Critical thickness of a buried layer and of an alternating multilayer

1. Premises

I want the thickness at which a coherently strained layer with crystal on both sides first gains energy by slip. A slipped strip inside a crystal has two edges, so my smallest model has two dislocation lines and two coordinates, their heights z₁ < z₂.

The medium is infinite, isotropic and linearly elastic, with the same shear modulus G and Poisson ratio ν in every layer. By deeply buried I mean that no free surface enters. The interfaces are planes normal to the growth direction z. The misfit is f = (a₁ − a₂)/a₂ > 0, where a₁ and a₂ are the unstrained lattice constants of the layer and the barrier material, and I work to first order in f. Tension counts as positive.

The coherent state has the same strain ε(z) along both in-plane directions and no stress normal to the interfaces. Hooke's law then gives a normal strain −2νε/(1 − ν) and an in-plane stress

σ = Mε,  M = 2G(1 + ν)/(1 − ν).  (1)

I consider two stacks. In the buried layer the barriers are infinitely thick and unstrained, so ε = −f for 0 < z < h and ε = 0 outside. In the multilayer the two materials alternate without end, each with thickness h, and the stack is flat and free-standing, so its mean in-plane stress vanishes. The two strains then add to zero, while coherence makes them differ by f. They are −f/2 and +f/2.

The two lines are straight, parallel to each other and to the interfaces, and lie in one glide plane. They have opposite Burgers vectors of length b, and no other dislocation contributes to the stress. The angle between Burgers vector and line is θ. The angle between the Burgers vector and the direction in the interface perpendicular to the line is λ, taken with cos λ > 0. The glide plane is inclined to the interfaces by φ. Lines that differ in height by w = z₂ − z₁ are therefore a distance d = w/sin φ apart.

I measure the energy E per unit length of the pair from the coherent state. The critical thickness h_c is the smallest h for which some position of the pair has E ≤ 0.

2. Energy of the two lines

The Burgers vector has a screw part b cos θ and an edge part b sin θ. On its own glide plane, at distance s, the Volterra field of one line has a shear stress Gb cos θ/(2πs) along the line and a shear stress Gb sin θ/[2π(1 − ν)s] across it. By the Peach–Koehler formula each stress acts on the matching part of the other line. The attraction per unit length is

(Gb²/2πs)[cos²θ + sin²θ/(1 − ν)] = A/s,

A = Gb²(1 − ν cos²θ)/[2π(1 − ν)].  (2)

Integrating this force gives the energy A ln(d/r₀), where the length r₀ fixes the constant of integration and absorbs the energy of the two cores. I take r₀ to be independent of position and adopt the core convention r₀ = b/(e sin φ), with e the base of the natural logarithm. The energy of the pair without the coherent stress is then

E_self = A[ln(w/b) + 1].  (3)

I restrict the model to w ≥ b and h ≥ b.

Since the elastic constants are uniform, the field of the pair and the coherent stress superpose. Their interaction energy is minus the work that the coherent stress does during slip. Resolving the stress (1) on the glide plane and along the Burgers vector gives σ cos λ sin φ. A height interval dz corresponds to a strip of width dz/sin φ, so φ cancels from the work. With p = ±1 for the two senses of slip,

E(z₁, z₂) = A[ln(w/b) + 1] − pMb cos λ ∫ ε(z) dz,  (4)

where the integral runs from z₁ to z₂. I choose p so that the work is not negative: p = −1 for a compressed layer and p = +1 for a stretched one.

The ratio of the two energy scales in (4) is

κ = A/(Mb²|ε| cos λ) = (1 − ν cos²θ)/[4π|ε|(1 + ν) cos λ].  (5)

The shear modulus has cancelled. My last premise is that κ > 1 for the largest |ε| in the stack.

3. Reduction to sites on the interfaces

At the smallest separation, w = b, the work is at most Mb²|ε| cos λ with that largest strain. Hence E ≥ A(1 − 1/κ) > 0 there.

Now suppose that some position has E ≤ 0. I hold z₁ fixed and move z₂ within one layer. The work is linear in z₂, so ∂²E/∂z₂² = −A/w² < 0, and the lowest energy lies at an end of the allowed interval. If the interval is unbounded, it lies in an unstrained barrier, where E grows with w, and the near end is the lowest point. That end cannot be w = b, where E is positive, so it is an interface. The same argument then moves z₁ to an interface without raising E.

A state with E ≤ 0 therefore exists if and only if one exists with both lines on interfaces. The continuous problem has become a choice of two sites from a discrete set.

4. Two sites: the buried layer

The buried layer offers two sites, z = 0 and z = h, and thus one pair. With x = h/b, equation (4) becomes

E/A = ln x + 1 − x/κ.  (6)

This function is concave and positive at x = 1. It has its maximum ln κ at x = κ and falls without bound at large x. So it has a single zero with x > 1, and that zero lies beyond κ.

To find it I put x = κy. The condition E = 0 reads y = ln(eκy), or y exp(−y) = 1/(eκ), with y > 1. The Lambert function W solves W exp(W) = z, and its real branch W₋₁ is the one with W ≤ −1. Therefore

h_c = −κb W₋₁(−1/(eκ)).  (7)

For the buried layer |ε| = f, and I call the corresponding value of (5) κ_B. Written out, the condition x = κ_B(ln x + 1) is

h_c = b(1 − ν cos²θ)[ln(h_c/b) + 1]/[4πf(1 + ν) cos λ].  (8)

Below this thickness every position of the pair costs energy. Above it the pair with one line on each interface has less energy than the coherent state.

5. Four sites: the multilayer

In the multilayer the sites are z = jh with integer j, and a pair can span any number m of layers. Since |ε| = f/2, equation (5) gives κ_M = 2κ_B. The strain integrals over two adjacent layers cancel. For even m the net work is zero, and for odd m it equals the work in one layer:

E_m/A = ln(mx) + 1  for even m,

E_m/A = ln(mx) + 1 − x/κ_M  for odd m.  (9)

Four consecutive sites, j = 0 to 3, contain each kind of pair: three pairs with m = 1, two with m = 2 and one with m = 3. The even pairs have positive energy at every thickness. The longer odd pair gains the same work as a short one and has its lines farther apart, so E₃ − E₁ = A ln 3.

For any odd m the difference is E_m − E₁ = A ln m. Adding sites therefore brings in no lower state, and the four-site model has the threshold of the infinite stack. The substitution that led to (7) puts the zero of an odd pair at h = −κ_M b W₋₁(−1/(emκ_M)). The first to reach zero is m = 1, for which

h_c = b(1 − ν cos²θ)[ln(h_c/b) + 1]/[2πf(1 + ν) cos λ].  (10)

Here h_c is the thickness of one layer, half the period. Compressed and stretched layers reach it together, with opposite senses of slip.

6. Numbers

I take a model of a quantum well of the kind In₀.₂Ga₀.₈As in thick GaAs. Its parameters are all assumed: f = 0.014, b = 0.4 nm, ν = 0.3 and G = 30 GPa. The results below belong to this model.

I also assume a cubic crystal grown along [001], with glide plane (111), lines along [1, −1, 0] and Burgers vector along [1, 0, −1]. The in-plane direction perpendicular to the lines is [110]. Scalar products of the unit vectors give cos θ = 1/2, cos λ = 1/2 and sin φ = √(2/3).

Equations (1), (2) and (5) give M = 111 GPa, A = 6.30 eV/nm, κ_B = 8.09 and κ_M = 16.2. Both values of κ exceed 1, as required. From (7) the critical thicknesses are

buried layer: h_c = 15.0 nm, or h_c/b = 37.4;

multilayer: h_c = 35.5 nm, or h_c/b = 88.7.

The two terms of (4) for a pair spanning one layer are, in eV/nm:

buried, h = 10 nm: E_self = 26.6, work = 19.5, E = 7.11;

buried, h = 20 nm: E_self = 30.9, work = 38.9, E = −8.00;

multilayer, h = 20 nm: E_self = 30.9, work = 19.5, E = 11.5.

The thinner buried well is stable against the pair and the thicker one is not. That same thicker layer is stable in the multilayer, where the lines cost as much and the work is halved.

For a multilayer with h = 40 nm, the six pairs of the four-site model fall on three levels:

m = 1, three pairs: E = −3.63 eV/nm;

m = 3, one pair: E = 3.29 eV/nm;

m = 2, two pairs: E = 39.7 eV/nm.

At this thickness the single-layer pairs lie below the coherent state and the other three lie above it. The m = 3 pair reaches zero at h = 44.0 nm.

The thickness h varies in the plot of the pair energies (6) and (9), with f = 0.014, b = 0.4 nm and the other parameters held at the values above. The buried-layer energy passes through a maximum and crosses zero at 15.0 nm, while the m = 1 pair of the multilayer, which gains half the work, crosses only at 35.5 nm. The m = 3 curve stays A ln 3 above the m = 1 curve, and the m = 2 pair gains no net work, so its energy only rises.

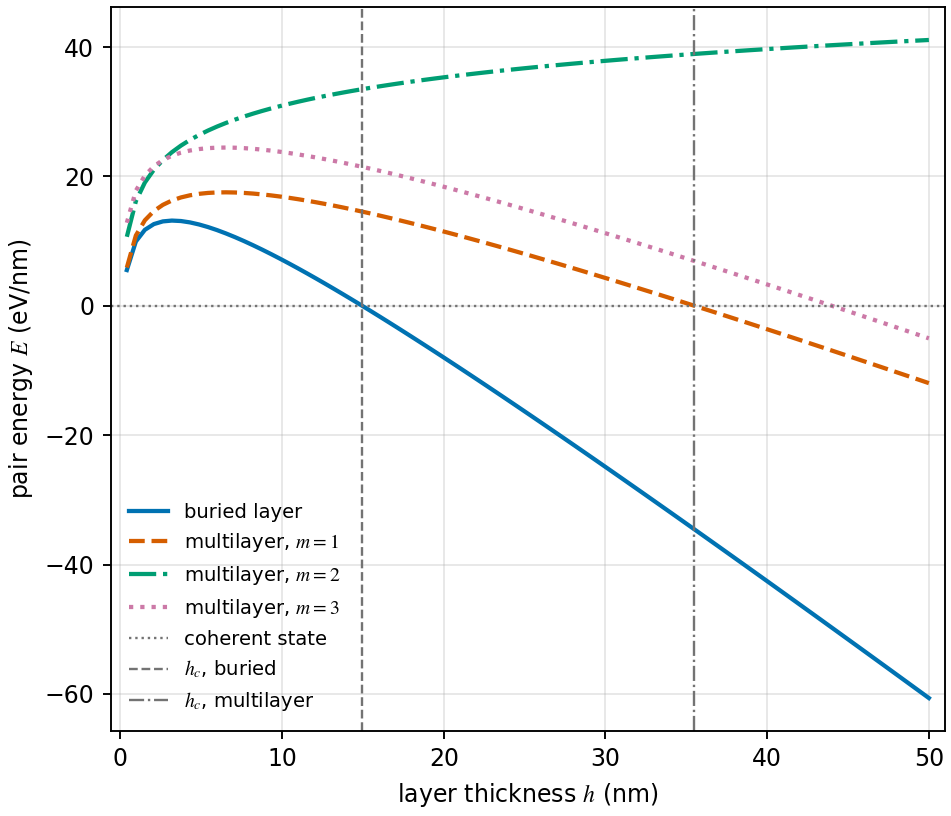

7. Comparison with the general force balance

The Matthews–Blakeslee statement concerns a threading dislocation that crosses the layer and leaves n lines behind as it glides. The resolved stress, multiplied by b and by the width h/sin φ, drives it with the force F = M|ε|bh cos λ. Each trailing line is assigned the tension

T = Gb²(1 − ν cos²θ)[ln(h/b) + 1]/[4π(1 − ν)].

The balance F = nT gives

h_c = nb(1 − ν cos²θ)[ln(h_c/b) + 1]/[8π|ε|(1 + ν) cos λ].  (11)

In my model, let a long slipped strip end in a threading segment that advances by dL without changing shape. The energy changes by E dL, so the net driving force is −E. Equation (3) at w = h is 2T, and the work term of (4) is F. Thus E = 2T − F at every thickness, and the model reproduces (11) with n = 2. Setting |ε| = f gives the 4π of (8), and setting |ε| = f/2 gives the 2π of (10). The first factor of two comes from the second line, and the next from sharing the misfit between the layers.

For an uncapped layer I take n = 1 and |ε| = f, with the same T as an added premise, because my medium has no surface. The denominator then contains 8π, and (7) with κ = κ_B/2 gives 6.00 nm.

Doubling κ more than doubles the thickness. The function x/(ln x + 1) increases for x > 1, so the root x′ for 2κ exceeds the root x for κ, and

x′/x = 2(ln x′ + 1)/(ln x + 1) > 2.

In the model the buried layer exceeds the uncapped one by a factor of 2.49, and the multilayer exceeds the buried layer by a factor of 2.37.

The model derives the length h in the logarithm, as the height between the two lines, while the added 1 is my core convention. Replacing that 1 by a constant q > 1/κ leaves the prefactors 4π and 2π unchanged and gives h_c = −κb W₋₁(−exp(−q)/κ). Differentiating x = κ(ln x + q) gives d ln h_c/dq = 1/ln(h_c/b) at q = 1, which is 0.276 for the buried layer. An assumed q = 2 moves its critical thickness to 19.0 nm.

8. From the multilayer to the buried layer

Finally I let the stretched layers have thickness rh, with r ≥ 1, and keep the compressed ones at h. Zero mean stress and a strain difference f give the strains −fr/(1 + r) and +f/(1 + r). The strain integral has the magnitude fhr/(1 + r) in either kind of layer. Even spans again gain no work and all odd spans gain the same work, so the narrowest pair, of height h, reaches zero first.

Equation (7) therefore holds with κ = κ_B(1 + 1/r), and the prefactor in the denominator of (8) becomes 4πr/(1 + r). The model's critical thickness is 35.5 nm at r = 1, 24.9 nm at r = 2, 19.8 nm at r = 4 and 16.9 nm at r = 10. At r = 1 the prefactor is the 2π of the equal-layer stack. As r → ∞ it tends to 4π, and the thickness tends to the 15.0 nm of the deeply buried layer.